\section*{Linear unscreening and the nonlinear core correction}

\paragraph{Premises.}
Formulas are in Hartree atomic units. Densities count electrons per volume, and potentials are potential energies of one electron. The core density $\rho_c$ is frozen and unpolarized, and cores of different atoms do not overlap. The valence density $\rho$ is that of the pseudo-orbitals. In the unpolarized reference atom, from which the pseudopotential is generated, it equals $\rho_0>0$; in another environment it is $\rho=\rho_0+\delta\rho$. A fixed screened potential $V_{\rm scr}$ yields the pseudo-orbitals and eigenvalues of the reference atom and contains the scalar-relativistic effects. Spin--orbit coupling is left out. The exchange--correlation energy of a density $n$ is local,
\begin{equation}
E_{xc}[n]=\int\varepsilon(n)\,d^3r,\qquad v(n)=\varepsilon'(n),\qquad f(n)=\varepsilon''(n),
\end{equation}
where $\varepsilon$ is an energy per volume and $f$ is called the kernel. From Problem 2 on, $\varepsilon$ is the nonrelativistic exchange energy of the local density approximation (LDA), without correlation.

\subsection*{Problem 1. Two ways to unscreen}
The ionic pseudopotential is $V_{\rm scr}$ minus the Hartree potential $v_H$ and the exchange--correlation potential of the reference atom. In a new environment both are added back for the new density. Linear unscreening (scheme L) evaluates $v$ at the valence density in both steps. The nonlinear core correction (scheme N) evaluates it at the sum of core and valence densities. Find $\Delta V=V^N-V^L$ and its term of first order in $\delta\rho$.

\paragraph{Solution.}
The two ionic potentials are
\begin{equation}\label{ion}
\begin{aligned}
V^L_{\rm ion}&=V_{\rm scr}-v_H[\rho_0]-v(\rho_0),\\
V^N_{\rm ion}&=V_{\rm scr}-v_H[\rho_0]-v(\rho_c+\rho_0).
\end{aligned}
\end{equation}
The Hartree potential is linear in the density, so screening with $\rho$ gives
\begin{equation}
\begin{aligned}
V^L&=V_{\rm scr}+v_H[\delta\rho]+v(\rho)-v(\rho_0),\\
V^N&=V_{\rm scr}+v_H[\delta\rho]+v(\rho_c+\rho)-v(\rho_c+\rho_0).
\end{aligned}
\end{equation}
Scheme N applies the functional to the total density, and every error below is measured against it. With the kernel difference $\Delta f(n)=f(\rho_c+n)-f(n)$, the potential that scheme L misses is
\begin{equation}\label{dV}
\Delta V=v(\rho_c+\rho)-v(\rho_c+\rho_0)-v(\rho)+v(\rho_0)
=\int_{\rho_0}^{\rho}\Delta f(n)\,dn .
\end{equation}
Expansion about $\rho_0$ gives
\begin{equation}\label{first}
\Delta V=\bigl[f(\rho_c+\rho_0)-f(\rho_0)\bigr]\delta\rho+O(\delta\rho^2).
\end{equation}
At $\delta\rho=0$ both schemes return $V_{\rm scr}$, so the eigenvalues of the reference atom cannot reveal the error. It appears in first order when the environment changes, at points where $\rho_c\neq0$. It would vanish if $v$ were a linear function of the density, because $f$ would then be constant.

\subsection*{Problem 2. The kernel ratio for charge and spin}
For LDA exchange, $\varepsilon(n)=-\frac34An^{4/3}$ with $A=(3/\pi)^{1/3}$. Find the ratio of the kernels of schemes N and L. Show that the same ratio governs a small spin density $m=\rho_\uparrow-\rho_\downarrow$.

\paragraph{Solution.}
Differentiation gives
\begin{equation}\label{lda}
v=-An^{1/3},\qquad f=-\tfrac13An^{-2/3},\qquad f'=\tfrac29An^{-5/3}.
\end{equation}
The kernel is negative and rises toward zero as the density grows. At valence density $n$ the ratio is
\begin{equation}\label{K}
K(n)=\frac{f(\rho_c+n)}{f(n)}=\Bigl(1+\frac{\rho_c}{n}\Bigr)^{-2/3},
\end{equation}
and wherever $\rho_c>0$,
\begin{equation}\label{Df}
\Delta f(n)=|f(n)|\,\bigl[1-K(n)\bigr],\qquad 0<\Delta f<|f|.
\end{equation}
For $\rho_c/n=1$, $10$ and $100$, $K$ is 0.630, 0.202 and 0.0461. Scheme L overestimates the magnitude of the kernel by the factor $1/K$.

Exchange acts within each spin channel, which gives the spin-scaling relation
\begin{equation}\label{spin}
\varepsilon(n,m)=\tfrac12\bigl[\varepsilon(n+m)+\varepsilon(n-m)\bigr]
=\varepsilon(n)+\tfrac12f(n)m^2+O(m^4).
\end{equation}
The two spin potentials are $v(n\pm m)$, and their splitting is $2f(n)m+O(m^3)$. The core adds to $n$ and leaves $m$ unchanged. Scheme L therefore has the splitting $2f(\rho)m$, and scheme N has $2f(\rho_c+\rho)m$. Their ratio is again $K(\rho)$.

\subsection*{Problem 3. A finite change of density}
Find the sign of $\Delta V$ and a bound on its size. Decide whether Eq.~\eqref{first} overestimates or underestimates it, and evaluate the case in which the valence density is removed from a dense core.

\paragraph{Solution.}
Since $\Delta f>0$ inside the core, the integral in Eq.~\eqref{dV} has the sign of $\delta\rho$. Thus $V^L=V^N-\Delta V$ is too attractive where valence density has been gained and too repulsive where it has been lost. Replacing $\Delta f$ by its upper bound $|f|$ gives
\begin{equation}\label{bound}
|\Delta V|\le A\,\bigl|\rho^{1/3}-\rho_0^{1/3}\bigr| .
\end{equation}
The bound is reached for $\rho_c\to\infty$, where $K\to0$. In that limit the exchange potential of scheme N does not change at all, and the whole change of the exchange potential in scheme L is error.

By Eq.~\eqref{lda}, $f'$ decreases with density, so $\Delta f'(n)=f'(\rho_c+n)-f'(n)<0$. Hence $\Delta V$ is a concave function of $\rho$ and lies below its tangent:
\begin{equation}\label{tangent}
\Delta V\le\Delta f(\rho_0)\,\delta\rho .
\end{equation}
The first-order term overestimates $|\Delta V|$ for a gain of density and underestimates it for a loss. For $\rho=0$ and $\rho_c\to\infty$ one finds $\Delta V=-A\rho_0^{1/3}$, three times the first-order value $-\frac13A\rho_0^{1/3}$.

\subsection*{Problem 4. The error in the energy}
Choose the additive constants so that both schemes give the same energy for the reference atom. Find $\Delta E=E^N-E^L$ for an unpolarized density $\rho$, determine its sign, and bracket the difference of the self-consistent energies.

\paragraph{Solution.}
For the same orbitals the kinetic and Hartree energies cancel. By Eq.~\eqref{ion}, the ionic potentials contribute $-[v(\rho_c+\rho_0)-v(\rho_0)]\rho$ to the difference of the energy densities, and exchange contributes $\varepsilon(\rho_c+\rho)-\varepsilon(\rho)$. Subtracting the value of this sum at $\rho_0$ gives $\Delta E=\int w\,d^3r$ for each core, with
\begin{equation}\label{w}
\begin{aligned}
w={}&\varepsilon(\rho_c+\rho)-\varepsilon(\rho_c+\rho_0)-\varepsilon(\rho)+\varepsilon(\rho_0)\\
&-\bigl[v(\rho_c+\rho_0)-v(\rho_0)\bigr]\delta\rho .
\end{aligned}
\end{equation}
One has $\partial w/\partial\rho=\Delta V$, and both $w$ and $\Delta V$ vanish at $\rho_0$. Taylor's theorem with integral remainder then gives
\begin{equation}\label{wint}
w=\int_{\rho_0}^{\rho}(\rho-n)\,\Delta f(n)\,dn
=\tfrac12\Delta f(\rho_0)\,\delta\rho^2+O(\delta\rho^3).
\end{equation}
For $\rho<\rho_0$ both the factor $\rho-n$ and the direction of integration change sign, so $w\ge0$ for either sign of $\delta\rho$. Scheme L makes every departure from the reference density inside the core too cheap.

Let $\rho^L$ and $\rho^N$ minimize the two functionals among unpolarized densities. The variational principle gives $E^L_{\min}\le E^L[\rho^N]$ and $E^N_{\min}\le E^N[\rho^L]$. Together these read
\begin{equation}
0\le\Delta E[\rho^N]\le E^N_{\min}-E^L_{\min}\le\Delta E[\rho^L].
\end{equation}

\subsection*{Problem 5. Charge and spin response}
(a) Compare the static responses of the two schemes about the same unpolarized state, with the same orbitals. Assume that this state is stable in scheme L. (b) Find the enhancement of the spin susceptibility for a uniform valence gas with free-electron kinetic energy that overlaps an array of cores. Restrict $m$ to be uniform.

\paragraph{Solution.}
(a) Let $x$ be the induced charge or spin density and $u$ the field that couples to it. All operators act on the allowed changes $x$, which conserve the electron number. To second order the energy changes by $\frac12\langle x,Hx\rangle+\langle u,x\rangle$. Its minimum lies at $x=-\chi u$ with $\chi=H^{-1}$, so $\chi$ is positive in this convention. With the independent-particle response $\chi_0$, taken to be invertible, and the Coulomb kernel $v_C$,
\begin{equation}
H_L=\begin{cases}\chi_0^{-1}+v_C+f(\rho)&\text{(charge)},\\ \chi_0^{-1}+f(\rho)&\text{(spin)},\end{cases}
\qquad H_N=H_L+\Delta f(\rho).
\end{equation}
Stability means that $H_L$ is positive definite, and then so is $H_N$. The inverses obey $\chi_L-\chi_N=\chi_L\Delta f\chi_N=\chi_N\Delta f\chi_L$. Inserting the second form into the first gives
\begin{equation}
\chi_L-\chi_N=\chi_N\,\Delta f\,\chi_N+\chi_N\,\Delta f\,\chi_L\,\Delta f\,\chi_N .
\end{equation}
Both terms are positive semidefinite. Therefore $\langle u,\chi_Lu\rangle\ge\langle u,\chi_Nu\rangle$ for every $u$, in both channels. The inequality is strict when the induced density $-\chi_Nu$ overlaps the core: linear unscreening then overestimates the response.

(b) The kinetic energy per volume is $\frac3{10}(3\pi^2)^{2/3}\rho^{5/3}$, and it obeys the same spin scaling as Eq.~\eqref{spin}. With $k_F=(3\pi^2\rho)^{1/3}$, its second derivative with respect to $m$ is $\chi_0^{-1}=\pi^2/k_F$, while $f(\rho)=-\pi/k_F^2$. A uniform $m$ samples the cell average $\bar K$ of Eq.~\eqref{K}, so $H_N=\pi^2/k_F-\pi\bar K/k_F^2$. For $\pi k_F>1$ the enhancement factors $S=\chi/\chi_0$ are
\begin{equation}\label{S}
S_N=\frac1{1-\bar K/(\pi k_F)},\qquad S_L=\frac1{1-1/(\pi k_F)} .
\end{equation}

\subsection*{Problem 6. A partial core}
In both steps of scheme N, replace $\rho_c$ by the capped density $\tilde\rho_c=\min(\rho_c,\rho_p)$, where $\rho_p$ is a constant. Bound the energy error $\Delta\tilde E$ that remains.

\paragraph{Solution.}
Equations \eqref{dV} and \eqref{wint} hold for the remaining error with $\Delta f$ replaced by $\Delta\tilde f=f(\rho_c+n)-f(\tilde\rho_c+n)$. This vanishes where $\rho_c\le\rho_p$. In the capped region put $K_p=(1+\rho_p/n)^{-2/3}$, so that $K<K_p<1$ and
\begin{equation}
0\le\frac{\Delta\tilde f}{\Delta f}=\frac{K_p-K}{1-K}\le K_p .
\end{equation}
The factor $K_p$ grows with $n$. If $n_{\max}$ is an upper bound on $\rho$ and $\rho_0$ in the capped region, then
\begin{equation}\label{cap}
0\le\Delta\tilde E=\int\bigl[w(\rho_c)-w(\tilde\rho_c)\bigr]d^3r
\le\Bigl(1+\frac{\rho_p}{n_{\max}}\Bigr)^{-2/3}\Delta E ,
\end{equation}
where the argument of $w$ names the core density used in Eq.~\eqref{w}. The bound depends on the ratio of the cap to the valence density, however high the true core density rises above the cap.

\subsection*{Problem 7. A model sodium atom}
Describe the ten core electrons and the valence electron by
\begin{equation}
\rho_c(r)=\frac{10}{8\pi\ell_c^3}\,e^{-r/\ell_c},\qquad
\rho_0(r)=\frac{e^{-r^2/b^2}}{\pi^{3/2}b^3},
\end{equation}
and set $\rho_c=0$ beyond a radius $R$. The assumed model parameters are $\ell_c=0.12$~\AA, $b=2$~\AA{} and $R=1.5$~\AA. (a) Find the radius $r_x$ at which the two densities are equal. (b) Find the energy of full spin polarization, $m=\rho_0$, at fixed density in both schemes.

\paragraph{Solution.}
(a) With $\Lambda=\ln[\rho_c(0)/\rho_0(0)]$, equality requires $r^2/b^2-r/\ell_c+\Lambda=0$. The root inside the core sphere is
\begin{equation}
r_x=\frac{b^2}{2\ell_c}\left(1-\sqrt{1-\frac{4\Lambda\ell_c^2}{b^2}}\right)=1.15\ \text{\AA}.
\end{equation}
The ratio $K(\rho_0)$ rises from 0.00212 at the nucleus to 0.630 at $r_x$. Integration of $4\pi r^2\rho_0$ places 11.7 percent of the valence electron in this region.

(b) By Eq.~\eqref{spin}, the polarization energy is
\begin{equation}
E_{\rm sp}=\int\Bigl\{\tfrac12\bigl[\varepsilon(\rho_c+2\rho_0)+\varepsilon(\rho_c)\bigr]-\varepsilon(\rho_c+\rho_0)\Bigr\}d^3r .
\end{equation}
Scheme L follows by setting $\rho_c=0$. The Gaussian integral $\int\rho_0^{4/3}d^3r=(3/4)^{3/2}/(\sqrt\pi\,b)$ gives
\begin{equation}
E^L_{\rm sp}=-\frac{3A}{4}\bigl(2^{1/3}-1\bigr)\frac{(3/4)^{3/2}}{\sqrt\pi\,b}=-0.506\ \text{eV}.
\end{equation}
Radial quadrature with the core included gives $E^N_{\rm sp}=-0.423$~eV. In this model, linear unscreening overestimates the energy gained by polarization by 20 percent.

\subsection*{Problem 8. Sodium in NaCl and in the bcc metal}
Transfer the pseudopotential of Problem 7 to two model environments with prescribed densities.

The metal (M) has one uniformly spread valence electron per atom on a bcc lattice with the assumed lattice constant $a_M=4.2$~\AA.

The salt (S) has the rock-salt structure with the lattice constant of NaCl, $a=5.64$~\AA{} (compiled value, Wikipedia). Sodium has given up its electron. The valence density in its core sphere is the spherical average of the tails of six anions at the distance $d=a/2$. Each anion carries eight valence electrons with density $8e^{-s/\ell_a}/(8\pi\ell_a^3)$ at distance $s$ from its centre, with the assumed length $\ell_a=0.25$~\AA. Count the errors that arise in the sodium spheres.

(a) Find both densities. (b) Evaluate the errors in potential and energy. (c) Find the error in the energy difference between salt and metal. (d) Find the spin enhancement of the metal. (e) Repeat the energy errors for a partial core with the assumed cap $\rho_p=10\,\rho_0(0)$.

\paragraph{Solution.}
(a) The bcc cube holds two atoms, so $\rho_M=2/a_M^3$. For the salt, the average of a function of $s$ over a sphere of radius $r<d$ about the sodium nucleus is its integral with the weight $s\,ds/(2rd)$ from $d-r$ to $d+r$. For the exponential this gives
\begin{equation}
\rho_S(r)=\rho_S(0)\,\frac{\ell_a}{d}\left[\Bigl(1+\frac d{\ell_a}\Bigr)\frac{\sinh(r/\ell_a)}{r/\ell_a}-\cosh\frac r{\ell_a}\right],
\end{equation}
with $\rho_S(0)=6e^{-d/\ell_a}/(\pi\ell_a^3)$. The radius $R$ is less than $d$ and less than half the sodium--sodium distance in either lattice, as the premises require.

(b) Equations \eqref{dV} and \eqref{first} give the potential at the nucleus. Quadrature over $r<R$ gives the expectation value $\langle\Delta V\rangle=\int\rho_0\Delta V\,d^3r$ in the reference orbital and, from Eqs.~\eqref{w} and \eqref{wint}, the energy error per sodium atom. All entries are results of the model.
\begin{center}
\begin{tabular}{lcc}
\hline
 & metal & salt\\
\hline
$\rho(0)/\rho_0(0)$ & $1.20$ & $0.0687$\\
$\Delta V(0)$ (eV) & $0.253$ & $-2.36$\\
$\Delta V(0)$, first order (eV) & $0.269$ & $-1.24$\\
$\langle\Delta V\rangle$ (meV) & $48.9$ & $-122$\\
$\Delta E$ (meV) & $14.1$ & $38.9$\\
$\Delta E$, second order (meV) & $17.3$ & $30.1$\\
\hline
\end{tabular}
\end{center}
The density at the nucleus rises in the metal and falls in the salt, so the potential errors have opposite signs. Scheme L places the energy of the reference orbital too low in the metal and too high in the salt. A density-independent shift of the ionic potential would move both values the same way and cannot remove both errors.

At the nucleus both potential errors lie within one percent of the bound \eqref{bound}. The first-order term is too large by less than a tenth in the metal, and it misses more than a third of the magnitude in the salt. Both deviations have the direction required by Eq.~\eqref{tangent}.

The comparison of Eq.~\eqref{dV} with its first-order term \eqref{first} is extended in the figure to a range of valence densities at the nucleus, with $\rho_0(0)=0.0224$~\AA$^{-3}$ and $\rho_c(0)/\rho_0(0)=1.03 \times 10^{4}$ held fixed. The core is so dense that $\Delta V(0)$ is indistinguishable from the limit $A(\rho^{1/3}-\rho_0^{1/3})$, whose magnitude is the bound \eqref{bound}. The metal lies close to the reference density, where the tangent is a good approximation, while the salt lies where the concave curve has dropped far below it.

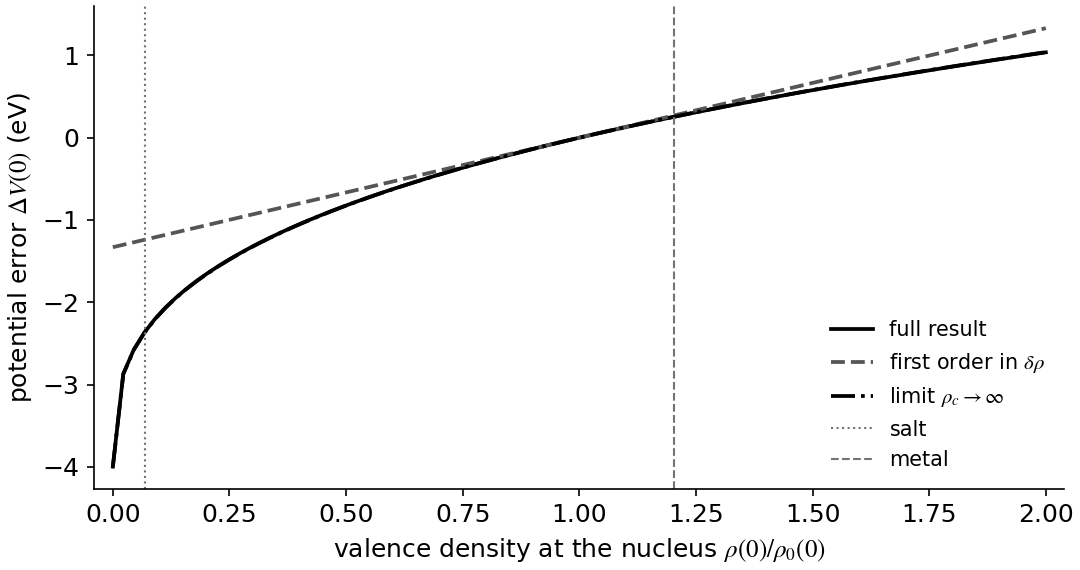

(c) The energy errors are both positive and partly cancel in the difference:
\begin{equation}
(E_S-E_M)^N-(E_S-E_M)^L=\Delta E_S-\Delta E_M=25\ \text{meV}.
\end{equation}
Linear unscreening favours the model salt over the model metal by this amount per sodium atom. Measured from the polarized atom of Problem 7, it underestimates the binding energy of the metal by $E^N_{\rm sp}-E^L_{\rm sp}-\Delta E_M=69$~meV.

(d) The volume per atom is $1/\rho_M$, and $K=1$ outside the core sphere. Hence
\begin{equation}
\bar K=1-4\pi\rho_M\int_0^R\bigl[1-K(\rho_M)\bigr]r^2\,dr=0.868.
\end{equation}
With $1/(\pi k_F)=0.648$, Eq.~\eqref{S} gives $S_L=2.84$ and $S_N=2.29$. Linear unscreening overestimates the spin susceptibility of the model metal by 24 percent.

(e) The cap acts inside $r_p=\ell_c\ln[\rho_c(0)/\rho_p]=0.832$~\AA, and the capped core holds 0.85 electrons. The integral in Eq.~\eqref{cap} gives $\Delta\tilde E=0.33$~meV in the metal and 2.6~meV in the salt. These are the fractions 0.023 and 0.068 of the uncorrected errors, both below the bound 0.23 obtained with $n_{\max}=\rho_M$. A partial core with less than a tenth of the core charge thus removes more than four fifths of the unscreening error in the energy of both model environments.